# Junction depth at the edges and corners of a rectangular window

Phosphorus is driven into p-type germanium from a rectangular photodiode window. This guide finds how deep the p–n junction lies under the centre of the window, under an edge and under a corner. At each question marked **Predict**, write down an answer before reading on.

## 1. Premises and conventions

Let $y\ge 0$ be the depth below the flat surface $y=0$, and let $x$ and $z$ run along the surface. The window is $|x|\le a$, $|z|\le b$, so its sides are $2a$ and $2b$. The premises are:

1. The doping is low in this sense: phosphorus diffuses with one constant, isotropic diffusivity $D$, and drift in the built-in field is left out. The concentration $C(x,y,z,t)$ then obeys
$$\frac{\partial C}{\partial t}=D\left(\frac{\partial^2 C}{\partial x^2}+\frac{\partial^2 C}{\partial y^2}+\frac{\partial^2 C}{\partial z^2}\right).$$
2. At $t=0$ the whole dose lies in the plane $y=0$. It is $Q$ atoms per unit area inside the window and zero outside.
3. During drive-in no phosphorus crosses the surface, either in the window or under the mask: $\partial C/\partial y=0$ at $y=0$.
4. The germanium fills the half-space $y>0$, and its acceptor concentration $C_B$ is uniform and stays fixed.
5. The junction is the surface on which $C=C_B$.

The diffusion length is defined here as $L=2\sqrt{Dt}$, so that $L^2=4Dt$.

## 2. Removing the surface

**Predict:** Suppose the surface is replaced by more germanium, filling all space. How large must the dose in the plane $y=0$ be, so that the half $y>0$ does not notice the change?

Extend the concentration evenly by setting $C(x,-y,z,t)=C(x,y,z,t)$. Both $C$ and its second derivatives match across $y=0$. The first derivative in $y$ changes sign under reflection, and it matches too, because premise 3 makes it zero there. The extended function therefore obeys the diffusion equation in all space.

The original half-space holds $Q$ per unit window area, and its mirror image holds another $Q$. The answer is $2Q$.

## 3. The spread of one point source

Consider the function
$$k(u,t)=\frac{1}{\sqrt{4\pi Dt}}\,e^{-u^2/(4Dt)}=\frac{1}{\sqrt{\pi}\,L}\,e^{-u^2/L^2}.$$

Its derivatives are
$$\frac{\partial k}{\partial t}=\left(\frac{u^2}{4Dt^2}-\frac{1}{2t}\right)k,\qquad
\frac{\partial^2 k}{\partial u^2}=\left(\frac{u^2}{4D^2t^2}-\frac{1}{2Dt}\right)k .$$

Multiplying the second by $D$ gives the first, so $k$ solves the one-dimensional diffusion equation. Its integral over all $u$ is 1. The part of that integral lying beyond $|u|>\delta$ is $\operatorname{erfc}(\delta/L)$, which tends to zero as $t\to0$ for every $\delta>0$. Thus $k$ starts as a unit point source at $u=0$.

**Predict:** What function describes a unit point source in three dimensions?

Try the product $K=k(x,t)\,k(y,t)\,k(z,t)$. The product rule gives
$$\frac{\partial K}{\partial t}=\frac{\partial k(x,t)}{\partial t}k(y,t)k(z,t)+k(x,t)\frac{\partial k(y,t)}{\partial t}k(z,t)+k(x,t)k(y,t)\frac{\partial k(z,t)}{\partial t}.$$

Replace each time derivative by $D$ times the matching second space derivative. The right side becomes $D\nabla^2K$. The integral of $K$ over space is $1\cdot1\cdot1=1$, and $K$ contracts to the origin as $t\to0$. The product is the required source solution.

## 4. Adding up the window

The diffusion equation is linear, so the solutions of all source points may be added. A surface element $dx'\,dz'$ carries $2Q\,dx'\,dz'$ atoms in the extended problem. Hence
$$C=2Q\,k(y,t)\int_{-a}^{a}k(x-x',t)\,dx'\int_{-b}^{b}k(z-z',t)\,dz'.$$

This function is non-negative and has the required initial distribution. By Widder's theorem, a non-negative solution of the diffusion equation in all space is fixed by its initial distribution, so this is the solution sought.

In the first integral put $v=(x'-x)/L$, which gives $dx'=L\,dv$:
$$G_a(x)=\frac{1}{\sqrt\pi}\int_{-(a+x)/L}^{(a-x)/L}e^{-v^2}dv
=\frac12\left[\operatorname{erf}\frac{a-x}{L}+\operatorname{erf}\frac{a+x}{L}\right].$$

The second integral is the same function with $b$ and $z$, called $G_b(z)$. The depth factor is
$$2Q\,k(y,t)=C_s\,e^{-y^2/L^2},\qquad C_s=\frac{2Q}{\sqrt\pi\,L}=\frac{Q}{\sqrt{\pi Dt}} .$$

The concentration is therefore
$$C(x,y,z,t)=C_s\,e^{-y^2/L^2}\,G_a(x)\,G_b(z).$$

Check the dose. The depth factor integrates to $Q$ over $0<y<\infty$. Exchanging the order of integration shows that $G_a$ integrates to $2a$ over all $x$, and $G_b$ to $2b$ over all $z$. The total is $4abQ$, the number of atoms supplied.

## 5. Centre, edge and corner

**Predict:** At one fixed depth, what fraction of the central concentration remains under the middle of an edge? What fraction remains under a corner?

A point under a straight edge has sources on one side of it; a point under a corner has sources in one quadrant. This suggests $1/2$ and $1/4$. The formula gives the finite-window values as well. At the centre and at the edge,
$$G_a(0)=\operatorname{erf}\frac aL,\qquad G_a(a)=\frac12\operatorname{erf}\frac{2a}{L}.$$

With $s=a/L$, the fraction at the middle of the edge, $x=a$, $z=0$, is
$$r(s)=\frac{G_a(a)}{G_a(0)}=\frac{\operatorname{erf}(2s)}{2\operatorname{erf}(s)}.$$

The factor $G_b(0)$ has cancelled. Since $\operatorname{erf}(s)<\operatorname{erf}(2s)<1$ for $s>0$,
$$\frac12<r(s)<\frac{1}{2\operatorname{erf}(s)}.$$

Both bounds tend to $1/2$ as $s\to\infty$, so $r\to1/2$. At the corner $x=a$, $z=b$ both factors change, and the fraction is $r(a/L)\,r(b/L)\to1/4$.

The bounds also say what a wide window means. At $s=2$, where the side is $2a=8\sqrt{Dt}$, the upper bound exceeds $1/2$ by 0.00235. This excess falls as $s$ grows, because $\operatorname{erf}(s)$ rises.

From here on, take the wide-window limit $a/L\to\infty$ and $b/L\to\infty$. At equal depth the concentrations are
$$C_{\text{centre}}:C_{\text{edge}}:C_{\text{corner}}=1:\tfrac12:\tfrac14 .$$

## 6. From concentration to junction depth

**Predict:** The concentration under the edge is half the central one. Is the junction there half as deep?

Let $g$ be the lateral fraction: $g=1$ at the centre, $1/2$ at the edge and $1/4$ at the corner. The junction condition is
$$C_s\,g\,e^{-y^2/L^2}=C_B .$$

The left side decreases strictly with depth from $C_sg$ to zero. There is one junction at positive depth if $C_sg>C_B$, and none otherwise. Divide by $C_sg$, take the logarithm and multiply by $-L^2$:
$$y^2=L^2\ln\frac{C_s\,g}{C_B}=L^2\ln\frac{C_s}{C_B}+L^2\ln g .$$

At the centre $\ln g=0$, so the central depth $y_0$ satisfies
$$y_0^2=4Dt\,\ln\frac{Q}{C_B\sqrt{\pi Dt}} .$$

For the other two points, insert $\ln\frac12=-\ln2$ and $\ln\frac14=-\ln4$:
$$\boxed{\,y_{\text{edge}}^2=y_0^2-4Dt\ln2,\qquad y_{\text{corner}}^2=y_0^2-4Dt\ln4\,}$$

The edge relation requires $C_s>2C_B$ and the corner relation requires $C_s>4C_B$. Halving the concentration subtracts a fixed amount from the squared depth; it does not in general halve the depth.

## 7. Reading the result

**Predict:** Which loss of depth is larger, from centre to edge or from edge to corner?

Because $\ln4=2\ln2$, both steps remove the same amount $L^2\ln2$ from the squared depth. Factor each difference of squares:
$$y_0-y_{\text{edge}}=\frac{L^2\ln2}{y_0+y_{\text{edge}}},\qquad
y_{\text{edge}}-y_{\text{corner}}=\frac{L^2\ln2}{y_{\text{edge}}+y_{\text{corner}}} .$$

The second denominator is smaller, so the step from edge to corner is larger.

**Predict:** At fixed $D$ and $t$, does a larger dose increase or reduce the difference between $y_0$ and $y_{\text{edge}}$?

The numerator $L^2\ln2$ contains neither $Q$ nor $C_B$. A larger dose increases both $y_0$ and $y_{\text{edge}}$, and hence the denominator. The difference shrinks.

The same method joins the edge value to the corner value. Move along the edge $x=a$ to a distance $d\ge0$ from the corner, so that $z=b-d$. With $d$ held fixed, the wide-window limit gives
$$G_b(b-d)=\frac12\left[\operatorname{erf}\frac dL+\operatorname{erf}\frac{2b-d}{L}\right]\;\to\;\frac12\left[1+\operatorname{erf}\frac dL\right].$$

The factor from the $x$ direction remains $1/2$, so $g=\frac14[1+\operatorname{erf}(d/L)]$ and
$$y^2(d)=y_0^2-4Dt\,\ln\frac{4}{1+\operatorname{erf}(d/L)} .$$

At $d=0$ this is the corner relation. For $d/L\to\infty$ the logarithm tends to $\ln2$, and the edge relation returns. Between these limits the junction deepens steadily with $d$, since the error function increases. The length over which the depth changes is set by $L$.

## 8. Numerical illustration: a phosphorus window in germanium

Take a window of 100 µm by 60 µm in p-type germanium with $C_B=$ 10¹⁵ cm⁻³. The phosphorus dose is $Q=$ 2 × 10¹² cm⁻², and the drive-in lasts 3600 s. The diffusivity is an assumed model parameter, $D=$ 10⁻¹³ cm²/s. The resulting depths belong to this model.

**Predict:** Before calculating, decide which two conditions must be checked.

The first is the width of the window. The diffusion length is
$$L=2\sqrt{Dt},\qquad\text{giving } L=\text{0.379 µm}.$$

For the shorter side, the half-width divided by $L$ is 79.1. This is above 2, so the excess of the edge fraction over $1/2$ is below the bound found for $s=2$.

The second condition is the existence of the corner junction. The central surface concentration is $C_s=Q/\sqrt{\pi Dt}=$ 5.95 × 10¹⁶ cm⁻³, and $C_s/C_B=$ 59.5. This exceeds 4, so all three junction depths exist.

The squared central depth is $y_0^2=L^2\ln(C_s/C_B)=$ 0.588 µm². Each step, from centre to edge and from edge to corner, subtracts $L^2\ln2=$ 0.0998 µm². Taking square roots gives:

| Position | Fraction of central concentration at equal depth | Junction depth (µm) |
|---|---:|---:|
| Centre | 1 | 0.767 |
| Middle of an edge | 1/2 | 0.699 |
| Corner | 1/4 | 0.623 |

Relative to the centre, the junction is shallower by 8.88 % at the edge and by 18.7 % at the corner.

The junction depth $y(d)$ along an edge is plotted against the distance $d$ from the corner, in the wide-window limit, with $Q=$ 2 × 10¹² cm⁻², $C_B=$ 10¹⁵ cm⁻³, $D=$ 10⁻¹³ cm²/s and $t=$ 3600 s held fixed. The curve starts at the corner depth and levels off at the depth under the middle of an edge, which stays shallower than the centre. At $d=L=$ 0.379 µm the junction already lies at 0.690 µm, so most of the rise takes place within one diffusion length of the corner.

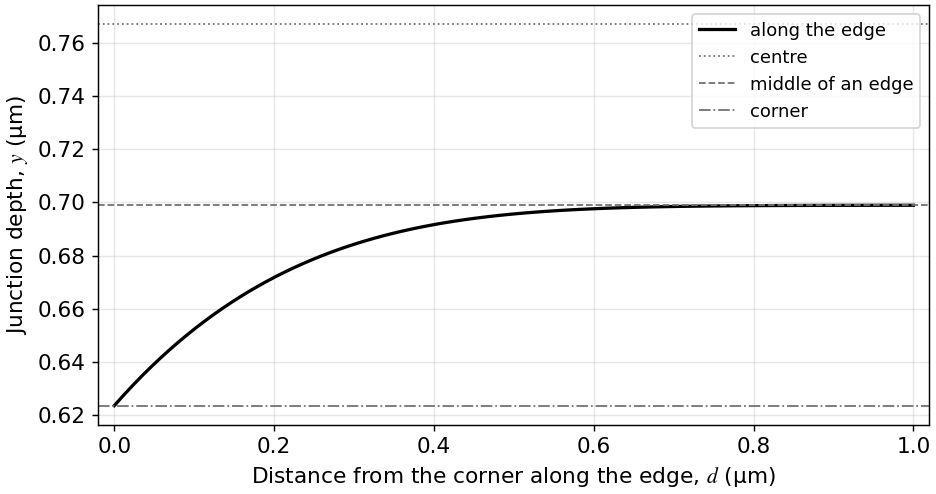

